## Problem

**When does a switched-on optical signal arrive?** A non-magnetic, isotropic, linear dielectric fills the half-space $z\ge 0$. A single-resonance Lorentz model stands in for fused silica, with the relative permittivity

$$\varepsilon(\omega)=1+\frac{\omega_p^2}{\omega_0^2-\omega^2-i\gamma\omega},\qquad n(\omega)=\sqrt{\varepsilon(\omega)} .$$

Fields vary as $\mathrm e^{-i\omega t}$, so a positive imaginary part of $n$ means absorption at positive frequency. The parameters are assumed:

- resonance energy $\hbar\omega_0=$ 12 eV
- coupling strength $\hbar\omega_p=$ 12.5 eV
- damping $\hbar\gamma=$ 1 eV

All numerical results below therefore belong to this model.

The electric field in the plane $z=0$, just inside the medium, is prescribed:

$$E(0,t)=f(t)=\begin{cases}0, & t<0\\ E_0\sin\omega_s t, & t\ge 0\end{cases}$$

with $E_0=$ 10⁶ V/m. The wave travels towards $+z$, and nothing returns from larger $z$. A probe point lies at depth $z=$ 100 nm. Three carriers are considered, with $\hbar\omega_s=$ 6.4 eV, 12 eV and 16 eV.

1. Find the phase velocity, the group velocity and the corresponding delays at the probe point.
2. Prove that the field there is zero for $t<z/c$ and that it starts at $t=z/c$, whatever the carrier.
3. For the 6.4 eV carrier, find the field 0.002 fs after the front has arrived.

## Solution

### Step 1: Phase and group delays

For a carrier $\omega_s$, the phase velocity is $v_p=c/\mathrm{Re}\,n$. The group velocity is defined here as $v_g=c/N$ with $N=\mathrm{Re}\,[d(\omega n)/d\omega]$, also where the medium absorbs. Differentiating $n=\sqrt{\varepsilon}$ gives

$$N=\mathrm{Re}\left[n+\frac{\omega}{2n}\,\frac{\omega_p^2(2\omega+i\gamma)}{(\omega_0^2-\omega^2-i\gamma\omega)^2}\right].$$

The delays are $z/v_p=z\,\mathrm{Re}\,n/c$ and $z/v_g=zN/c$. Every frequency enters $n$ and $N$ through ratios, so the energies in eV can be inserted directly.

| Carrier (eV) | $\mathrm{Re}\,n$ | $N$ | $v_p/c$ | $v_g/c$ | $z/v_p$ (fs) | $z/v_g$ (fs) |
|---|---|---|---|---|---|---|
| 6.4 | 1.58 | 1.96 | 0.631 | 0.511 | 0.529 | 0.653 |
| 12 | 2.65 | −30.3 | 0.377 | −0.0330 | 0.884 | −10.1 |
| 16 | 0.156 | 0.117 | 6.41 | 8.57 | 0.0521 | 0.0389 |

The vacuum delay is

$$\frac{z}{c}=\ 0.334\ \text{fs}.$$

At 6.4 eV both velocities are below $c$. At 12 eV the group velocity is negative. At 16 eV both velocities exceed $c$. The next steps show that none of these delays sets the arrival of the front.

### Step 2: The field as a frequency integral

The transform of the input converges for $\mathrm{Im}\,\omega>0$:

$$A(\omega)=\int_0^\infty E_0\sin(\omega_s t)\,\mathrm e^{i\omega t}\,dt=\frac{E_0\,\omega_s}{\omega_s^2-\omega^2}.$$

Its poles $\pm\omega_s$ lie on the real axis, so the inverse transform runs along a line $\mathrm{Im}\,\omega=\eta>0$ above them. Maxwell's equations give each component the factor $\mathrm e^{i\omega n z/c}$. With the time measured from the vacuum delay, $\tau=t-z/c$, the field is

$$E(z,t)=\frac{1}{2\pi}\int_{-\infty+i\eta}^{\infty+i\eta}A(\omega)\,T(\omega)\,\mathrm e^{-i\omega\tau}\,d\omega,\qquad T(\omega)=\mathrm e^{i\omega(n-1)z/c}.$$

### Step 3: The index is analytic in the upper half-plane

Write $\omega=x+iy$ with $y>0$. The denominator of the Lorentz term has the imaginary part $-x(2y+\gamma)$. Two cases cover the half-plane:

- For $x\ne 0$ this imaginary part is nonzero. Hence $\mathrm{Im}\,\varepsilon\ne0$, with the sign of $x$.
- For $x=0$ the permittivity is real: $\varepsilon=1+\omega_p^2/(\omega_0^2+y^2+\gamma y)>1$.

So $\varepsilon$ has no pole in the upper half-plane and never meets the cut of the square root, which runs along the negative real axis and includes zero. The root with $\mathrm{Re}\,n>0$ is therefore analytic there. It also gives $\mathrm{Im}(\omega n)>0$, so each component decays towards large $z$, as a wave launched from $z=0$ must.

For large $|\omega|$, expansion of the root gives

$$n-1=-\frac{\omega_p^2}{2\omega^2}+O(\omega^{-3}).$$

The exponent of $T$ contains an additional factor $\omega$. It still tends to zero:

$$T(\omega)=1-\frac{i\xi}{\omega}+O(\omega^{-2}),\qquad \xi=\frac{\omega_p^2 z}{2c}.$$

The rate $\xi$ has the unit $\text{s}^{-2}\cdot\text{m}/(\text{m s}^{-1})=\text{s}^{-1}$.

### Step 4: No field before $z/c$

Since $T\to1$ and $A$ falls as $\omega^{-2}$, there are constants $K$ and $R$ such that $|A\,T|\le K/|\omega|^2$ for $|\omega|\ge R$ in the upper half-plane. The integrand has no singularity above the integration line, and the vertical segments that join two such lines at $\mathrm{Re}\,\omega=\pm X$ contribute nothing as $X\to\infty$. The line can thus be raised without changing the integral. For $\eta\ge R$,

$$|E(z,t)|\le\frac{K\,\mathrm e^{\eta\tau}}{2\pi}\int_{-\infty}^{\infty}\frac{dx}{x^2+\eta^2}=\frac{K\,\mathrm e^{\eta\tau}}{2\eta}.$$

For $\tau\le0$ the right side tends to zero as $\eta\to\infty$. The left side does not depend on $\eta$, hence

$$E(z,t)=0\qquad\text{for } t\le z/c .$$

Raising the line to infinity does the same work as closing the contour above. The proof uses the analyticity of both $A$ and $n$, together with their behaviour at large $|\omega|$. The phase and group velocities at the carrier do not enter.

### Step 5: The field starts at $z/c$

Zero field before $z/c$ shows that the front is no faster than $c$. To show that it is no slower, expand the product at large $|\omega|$:

$$A\,T=E_0\omega_s\left(-\frac{1}{\omega^2}+\frac{i\xi}{\omega^3}\right)+O(\omega^{-4}).$$

For $\tau>0$ the two leading terms are integrated by closing the contour below. The path is clockwise, so each integral is $-i$ times the residue at $\omega=0$. The terms give $E_0\omega_s\tau$ and $-E_0\omega_s\xi\tau^2/2$.

The remainder is bounded by $K'/|\omega|^4$ at large $|\omega|$. For small $\tau$, take the line $\eta=1/\tau$, on which $|\mathrm e^{-i\omega\tau}|=\mathrm e$. Its contribution is at most

$$\frac{\mathrm e\,K'}{2\pi}\int_{-\infty}^{\infty}\frac{dx}{(x^2+\tau^{-2})^2}=\frac{\mathrm e\,K'\tau^3}{4}.$$

The field behind the front is therefore

$$\boxed{E(z,z/c+\tau)=E_0\,\omega_s\left(\tau-\frac{\xi\tau^2}{2}\right)+O(\tau^3),\qquad \tau>0}$$

The linear term dominates as $\tau\to0$, so the field is nonzero immediately after $t=z/c$. This holds at every fixed depth $z>0$. The front moves at exactly $c$. The medium enters through $\xi$, first in the quadratic term, so the initial slope $E_0\omega_s$ equals that of the input.

All three carriers leave zero at the same instant, $\tau=0$, and the field then rises more steeply for a larger $\omega_s$. The curves show the zero field of Step 4 before the front and the boxed expression without its $O(\tau^3)$ remainder behind it, at $z=$ 100 nm with $E_0=$ 10⁶ V/m and the assumed parameters of the medium.

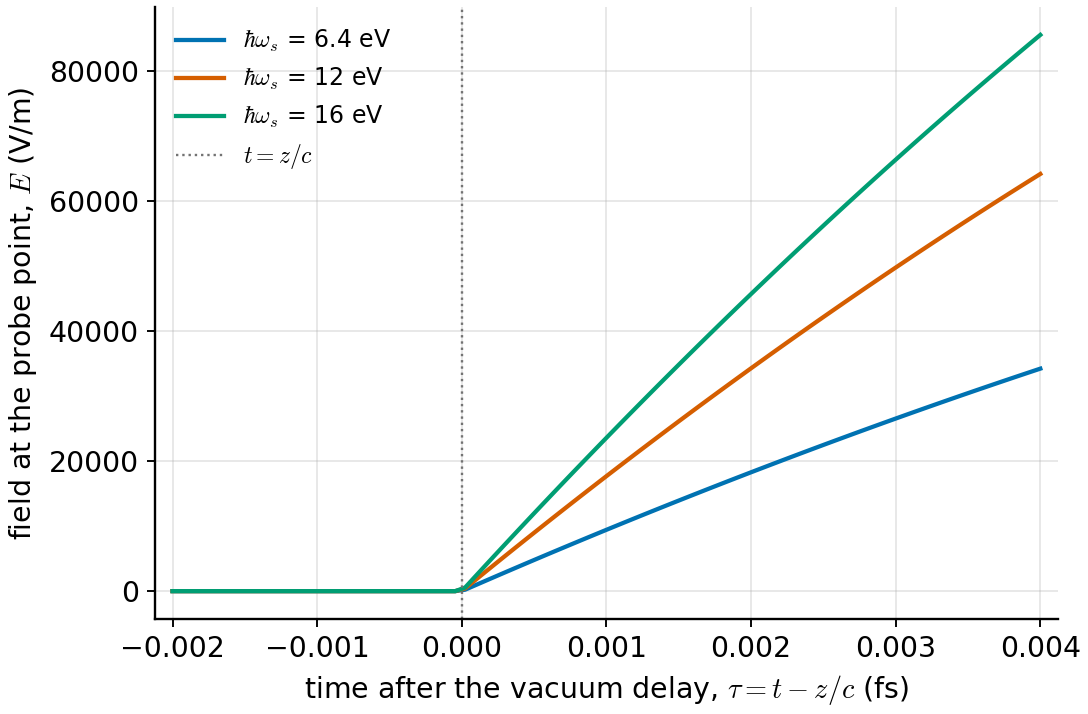

### Step 6: Other switched-on signals

The sine is not essential. Let $f$ be bounded and piecewise continuous, zero for $t<0$, and nonzero at times arbitrarily close after $t=0$. Let $h$ be the inverse transform of $T-1$. Its leading part, from $-i\xi/\omega$, is $0$ for negative argument and $-\xi$ for positive argument. The rest of $T-1$ is $O(\omega^{-2})$, so the argument of Step 4 makes its inverse transform zero for negative argument, and the integral is bounded on every finite interval of positive argument. The convolution theorem then gives

$$E(z,z/c+\tau)=f(\tau)+\int_0^{\tau}h(s)\,f(\tau-s)\,ds .$$

For $\tau<0$ this is zero. Suppose that it were also zero on some interval $0<\tau<b$. Let $H$ bound $|h|$ there, shorten the interval until $Hb<1$, and let $m$ be the supremum of $|f|$ on it. The equation then requires $m\le Hb\,m$, hence $m=0$. This contradicts the assumption that $f$ starts at $t=0$. The front of every signal in this class therefore arrives at $t=z/c$.

### Step 7: Numbers behind the front

For the 6.4 eV carrier the angular frequency is

$$\omega_s=\frac{\hbar\omega_s}{\hbar}=\ 9.72\ \text{fs}^{-1}.$$

The assumed coupling strength gives $\omega_p=$ 19.0 fs$^{-1}$, and with $z/c$ from Step 1,

$$\xi=\frac{\omega_p^2}{2}\,\frac{z}{c}=\ 60.2\ \text{fs}^{-1}.$$

At $\tau=$ 0.002 fs the dimensionless products are $\omega_s\tau=$ 0.0194 and $\xi\tau=$ 0.120. The linear term alone gives $E_0\omega_s\tau=$ 1.94 × 10⁴ V/m. With the quadratic term,

$$E\approx E_0\,\omega_s\tau\left(1-\frac{\xi\tau}{2}\right)=\ 1.83 × 10⁴\ \text{V/m}.$$

### Step 8: Check against the full integral

The integral of Step 2 can be evaluated numerically with the complete Lorentz index. The integrand at $-\omega^*$ is the complex conjugate of that at $\omega$, so

$$E(z,t)=\frac1\pi\,\mathrm{Re}\int_{i\eta}^{\infty+i\eta}A\,T\,\mathrm e^{-i\omega\tau}\,d\omega .$$

The line $\eta=\omega_0$ is used for two instants.

**After the front.** For the 6.4 eV carrier at $\tau=$ 0.002 fs, integration up to $\mathrm{Re}\,\omega=$ 4000 $\omega_0$ gives 1.83 × 10⁴ V/m. The short-time formula differs from this by 0.13 percent.

**Before the front.** For the 16 eV carrier at $t=$ 0.8 $z/c$ $=$ 0.267 fs, integration up to $\mathrm{Re}\,\omega=$ 200 $\omega_0$ gives a magnitude below 0.0001 $E_0$, in agreement with the zero proved in Step 4. This instant is later than the group delay of 0.0389 fs and the phase delay of 0.0521 fs. Neither delay marks an arrival.

## Answer

The front reaches the probe point at $t=z/c=$ 0.334 fs for all three carriers. The field is zero until then. For the 6.4 eV carrier it has risen to 1.83 × 10⁴ V/m at 0.002 fs after the front.